# Rotatability of Box–Behnken designs: the condition $r=3\lambda$

I want to know when a Box–Behnken design predicts a quadratic response equally precisely in every direction from its centre. I derive the whole prediction variance, isolate the part that depends on direction, and find that it vanishes if and only if $r=3\lambda$. I then evaluate the result for a three-factor gate oxide growth study.

## 1. Premises and conventions

**The block scheme.** I have $k$ factors and a balanced incomplete block design with $b\ge 1$ blocks. Each block contains $s$ different factors, with $2\le s<k$. Each factor occurs in $r$ blocks, and each pair of factors occurs together in $\lambda$ blocks.

**The runs.** The factors are coded as $x_1,\dots,x_k$, with levels $-1,0,1$. For each block I run all $2^s$ sign combinations of its $s$ factors and hold the other factors at 0. I write $F=2^s$. I add $n_0\ge 1$ runs at the centre $x=0$, so the total number of runs is
$$N=bF+n_0 .$$

**The model.** The response is
$$y=\beta_0+\sum_i\beta_i x_i+\sum_i\beta_{ii}x_i^2+\sum_{i<j}\beta_{ij}x_ix_j+\varepsilon .$$
The errors $\varepsilon$ have mean zero and common variance $\sigma^2$, and they are uncorrelated between runs. The blocks select which factors vary together; they carry no effects of their own in the model. I fit by ordinary least squares.

**Rotatability.** Let $\hat y(x)$ be the fitted response at $x$, and define the scaled prediction variance
$$V(x)=\frac{\operatorname{Var}\hat y(x)}{\sigma^2},\qquad \rho^2=\sum_i x_i^2 .$$
I call the design rotatable if $V(x)$ depends on $x$ through $\rho$ alone. Distance and direction refer to the coded coordinates.

## 2. Two counting identities

I count the pairs (block, factor in that block) in two ways. There are $b$ blocks with $s$ factors each, and $k$ factors with $r$ blocks each. Hence
$$bs=kr. \tag{1}$$

Next I fix one factor and count its companions over all blocks that contain it. Each of the $r$ blocks supplies $s-1$ companions. Each of the $k-1$ other factors is a companion $\lambda$ times. Hence
$$\lambda(k-1)=r(s-1). \tag{2}$$

Identity (1) gives $r>0$. Identity (2) with $s\ge2$ then gives $\lambda>0$, and with $s<k$ it gives $\lambda<r$. I need both inequalities below, because $\lambda$ and $r-\lambda$ will appear in denominators.

## 3. Moments of the design

Sums without a run index below are over all $N$ runs.

**Odd moments vanish.** Take a monomial in which some factor $x_i$ has an odd exponent.

- In a block without factor $i$, $x_i=0$, so the monomial is zero in every run.
- In a block with factor $i$, I pair the runs that differ in the sign of $x_i$ alone. The two monomial values in each pair are opposite and cancel.
- At the centre the monomial is zero.

The sum over the design is therefore zero.

**Even moments count blocks.** In a run from a block that contains factor $i$, $x_i^2=x_i^4=1$. In every other run both are zero. There are $r$ such blocks with $F$ runs each, so
$$\sum x_i^2=\sum x_i^4=rF. \tag{3}$$
For $i\ne j$, the product $x_i^2x_j^2$ equals 1 in the runs of the $\lambda$ blocks that contain both factors and is zero elsewhere:
$$\sum x_i^2x_j^2=\lambda F. \tag{4}$$

## 4. Splitting the information matrix

Let $f(x)$ be the vector of model terms and $X$ the matrix whose rows are $f(x)^T$ at the runs. When $X^TX$ is invertible, least squares gives
$$V(x)=f(x)^T(X^TX)^{-1}f(x). \tag{5}$$

The entries of $X^TX$ are sums of products of two model terms. I go through them.

- A linear term $x_i$ multiplied by 1, by another linear term, by any square or by any interaction has an odd exponent in at least one factor. Its sum is zero.
- An interaction $x_ix_j$ multiplied by 1 or by any square also has an odd exponent.
- Two different interactions have at least one factor that belongs to one of them and not to the other. That factor has exponent 1, so the sum is zero.

Thus each linear term and each interaction is orthogonal to all other terms. Their diagonal entries are $rF$ and $\lambda F$. What remains is the coupling between the intercept and the squares.

To remove it, I write $q_i=x_i^2$ and replace the square terms by $q_i-m$, where
$$m=\frac1N\sum x_i^2=\frac{rF}{N}. \tag{6}$$
This subtracts a multiple of the intercept column from each square column. The model space is unchanged, so the fitted response and its variance are unchanged. The new columns sum to zero and are orthogonal to the intercept column, whose diagonal entry is $N$.

Let $S$ be the $k\times k$ matrix of products of the centred squares. From (3), (4) and (6),
$$S_{ii}=rF-Nm^2,\qquad S_{ij}=\lambda F-Nm^2\quad(i\neq j).$$
With the identity matrix $I$ and the all-ones matrix $J$, this is
$$S=F(r-\lambda)I+(\lambda F-Nm^2)J. \tag{7}$$

## 5. Inverting the quadratic block

The matrix $J$ maps every vector with zero component sum to zero, and it multiplies the all-ones vector $\mathbf 1$ by $k$. So $S$ has two eigenvalues to consider.

On vectors with zero component sum the eigenvalue is
$$A=F(r-\lambda). \tag{8}$$

On $\mathbf 1$ it is
$$B=F(r-\lambda)+k\lambda F-kNm^2=F\,[r+(k-1)\lambda]-\frac{k r^2F^2}{N}.$$
By (2), $r+(k-1)\lambda=r+r(s-1)=rs$. By (1), $kr^2=bsr$. Therefore
$$B=Frs\left(1-\frac{bF}{N}\right)=\frac{Frs\,n_0}{N}, \tag{9}$$
where the last step uses $N-bF=n_0$.

Since $r>\lambda$ and $n_0\ge1$, both $A$ and $B$ are positive. Together with $N$, $rF$ and $\lambda F$ being positive, this makes $X^TX$ invertible, so (5) applies. Equation (9) also shows why I included centre runs in the premises: with $n_0=0$, $B$ would vanish and the full quadratic model could not be estimated.

The matrices $I-J/k$ and $J/k$ project onto the two eigenspaces. Hence
$$S^{-1}=\frac1A\left(I-\frac Jk\right)+\frac1B\,\frac Jk. \tag{10}$$

## 6. The prediction variance

The information matrix is now block diagonal, so (5) becomes a sum of separate contributions:
$$V(x)=\frac1N+\frac{\rho^2}{rF}+\frac{1}{\lambda F}\sum_{i<j}x_i^2x_j^2+(q-m\mathbf 1)^TS^{-1}(q-m\mathbf 1). \tag{11}$$

I define the one quantity that will carry the directional dependence,
$$Q(x)=\sum_i x_i^4 .$$

**Interactions.** Squaring $\rho^2=\sum_i x_i^2$ gives $\rho^4=Q+2\sum_{i<j}x_i^2x_j^2$, so
$$\sum_{i<j}x_i^2x_j^2=\frac{\rho^4-Q}{2}. \tag{12}$$

**Squares.** The projector $I-J/k$ removes $m\mathbf 1$. Its contribution is therefore
$$\frac1A\left(q^Tq-\frac{(\mathbf 1^Tq)^2}{k}\right)=\frac{Q-\rho^4/k}{F(r-\lambda)}.$$
The other projector needs the component sum $\mathbf 1^T(q-m\mathbf 1)=\rho^2-km$. Its contribution is
$$\frac{(\rho^2-km)^2}{kB}.$$

Putting these into (11), I get
$$V=\frac1N+\frac{\rho^2}{rF}+\frac{\rho^4-Q}{2\lambda F}+\frac{Q-\rho^4/k}{F(r-\lambda)}+\frac{(\rho^2-km)^2}{kB}. \tag{13}$$

As a check, I set $x=0$. By (1), (6) and (9), the last term becomes
$$\frac{km^2}{B}=\frac{kr^2F^2}{N^2}\,\frac{N}{Frs\,n_0}=\frac{krF}{sNn_0}=\frac{bF}{Nn_0}.$$
Adding $1/N$ gives $V(0)=(n_0+bF)/(Nn_0)=1/n_0$.

## 7. Isolating the direction

Every term in (13) is a function of $\rho$ except those containing $Q$. I collect them:
$$V(x)=g(\rho)+C\,Q(x), \tag{14}$$
with
$$g(\rho)=\frac1N+\frac{\rho^2}{rF}+\frac{\rho^4}{2\lambda F}-\frac{\rho^4}{kF(r-\lambda)}+\frac{(\rho^2-km)^2}{kB}$$
and
$$C=\frac1{F(r-\lambda)}-\frac1{2\lambda F}
=\frac{2\lambda-(r-\lambda)}{2\lambda F(r-\lambda)}
=\frac{3\lambda-r}{2\lambda F(r-\lambda)}. \tag{15}$$

The two parts of $C$ have opposite signs. The uncertainty of the pure quadratic coefficients raises the variance when $Q$ grows at fixed $\rho$. The uncertainty of the interaction coefficients lowers it, because a larger $Q$ leaves less room for the products $x_i^2x_j^2$ in (12). Rotatability requires these two effects to balance.

## 8. The condition is necessary and sufficient

**Sufficient.** If $r=3\lambda$, then (15) gives $C=0$. By (14), $V=g(\rho)$ at every $x$, and the design is rotatable.

**Necessary.** I compare two points at the same distance $\rho>0$:
$$x_{\rm axis}=(\rho,0,\dots,0),\qquad x_{\rm diag}=\frac{\rho}{\sqrt k}(1,1,\dots,1).$$
They have $Q=\rho^4$ and $Q=k\,(\rho^4/k^2)=\rho^4/k$. Their variances differ by
$$V(x_{\rm axis})-V(x_{\rm diag})=C\rho^4\left(1-\frac1k\right)
=\frac{(3\lambda-r)(k-1)}{2k\lambda F(r-\lambda)}\,\rho^4. \tag{16}$$
If the design is rotatable, this difference is zero. Since $k>1$ and $\rho>0$, it follows that $3\lambda-r=0$.

I have therefore proved, under the premises of section 1,
$$\boxed{\text{the Box–Behnken design is rotatable}\iff r=3\lambda.}$$

By (3) and (4), the same condition reads $\sum x_i^4=3\sum x_i^2x_j^2$ for $i\ne j$.

**Size of the departure.** Equation (12) implies $Q\le\rho^4$, because the products $x_i^2x_j^2$ are non-negative. The Cauchy–Schwarz inequality gives $\rho^4=(\mathbf 1^Tq)^2\le kQ$, so $Q\ge\rho^4/k$. The axis and diagonal points attain these two bounds. Hence the absolute value of (16) is the full spread of $V$ over the sphere of radius $\rho$. For $r<3\lambda$ the axis has the largest variance; for $r>3\lambda$ the diagonal has it.

**Consequence for the number of factors.** Substituting $r=3\lambda$ into (2) and dividing by $\lambda$ gives $k-1=3(s-1)$. Conversely, $k-1=3(s-1)$ in (2) returns $r=3\lambda$. So the condition is equivalent to
$$k=3s-2. \tag{17}$$
For blocks of two factors, this requires $k=4$. Taking every pair of four factors once gives $r=3$ and $\lambda=1$, which satisfies the condition.

**Consequence for centre runs.** The constant $C$ does not contain $n_0$. Adding centre runs changes $g(\rho)$, but it leaves the difference (16) unchanged and cannot make a non-rotatable design rotatable.

## 9. Gate oxide growth with three factors

I now take a model gate oxide growth study in which the response is the oxide thickness. The factors are the growth temperature $T$, the growth time $t$ and the oxygen fraction $c$ of the process gas. I choose these settings:

| Factor | Centre | Step for one coded unit |
|---|---|---|
| $T$ | 1150 K | 50 K |
| $t$ | 600 s | 120 s |
| $c$ | 50 % | 10 % |

The blocks are $(T,t)$, $(T,c)$ and $(t,c)$. Thus $k=3$, $s=2$, $b=3$, $F=4$, $r=2$ and $\lambda=1$. With 3 centre runs, the design has 15 runs. I take the thickness to follow the quadratic model, with an assumed run-to-run standard deviation $\sigma$ of 0.05 nm.

Here $r=2$ while $3\lambda=3$, so the design is not rotatable. Equation (15) gives $C$ = 0.125. To see what this means for a prediction, I compare two recipes at coded distance $\rho=1$:

- **Axis recipe:** $T$ = 1200.0 K, with $t$ and $c$ at their centres.
- **Diagonal recipe:** $T$ = 1178.9 K, $t$ = 669.3 s and $c$ = 55.8 %.

The axis recipe has $Q=1$ and the diagonal recipe has $Q=1/3$. I evaluate (13) term by term:

| Contribution to $V$ | Axis | Diagonal |
|---|---|---|
| $1/N$ | 0.0667 | 0.0667 |
| $\rho^2/(rF)$ | 0.125 | 0.125 |
| $(\rho^4-Q)/(2\lambda F)$ | 0 | 0.0833 |
| $(Q-\rho^4/k)/[F(r-\lambda)]$ | 0.167 | 0 |
| $(\rho^2-km)^2/(kB)$ | 0.0375 | 0.0375 |
| **Total $V$** | **0.396** | **0.312** |

The difference in $V$ is 0.0833, in agreement with (16). The standard error of the predicted mean thickness is $\sigma\sqrt V$:

- axis recipe: 0.0315 nm;
- diagonal recipe: 0.0280 nm.

Their ratio is 1.13. The two recipes are equally far from the centre in coded units, yet the model predicts the axis recipe less precisely. This is the failure of rotatability that $r<3\lambda$ implies.

The coded distance $\rho$ is varied from 0 to 1 in the plot, which shows $V$ along the axis and along the diagonal for this three-factor design with 3 centre runs. Both curves start at $V(0)=1/n_0$ and stay close together near the centre. Farther out they separate in proportion to $\rho^4$, with the axis above the diagonal.

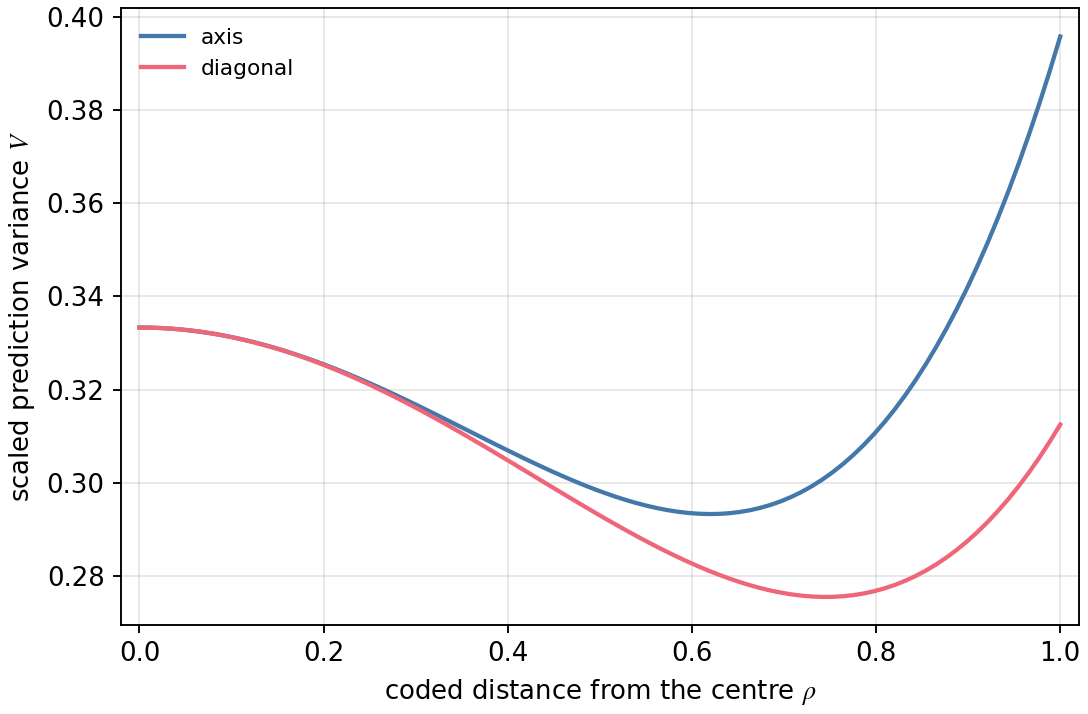

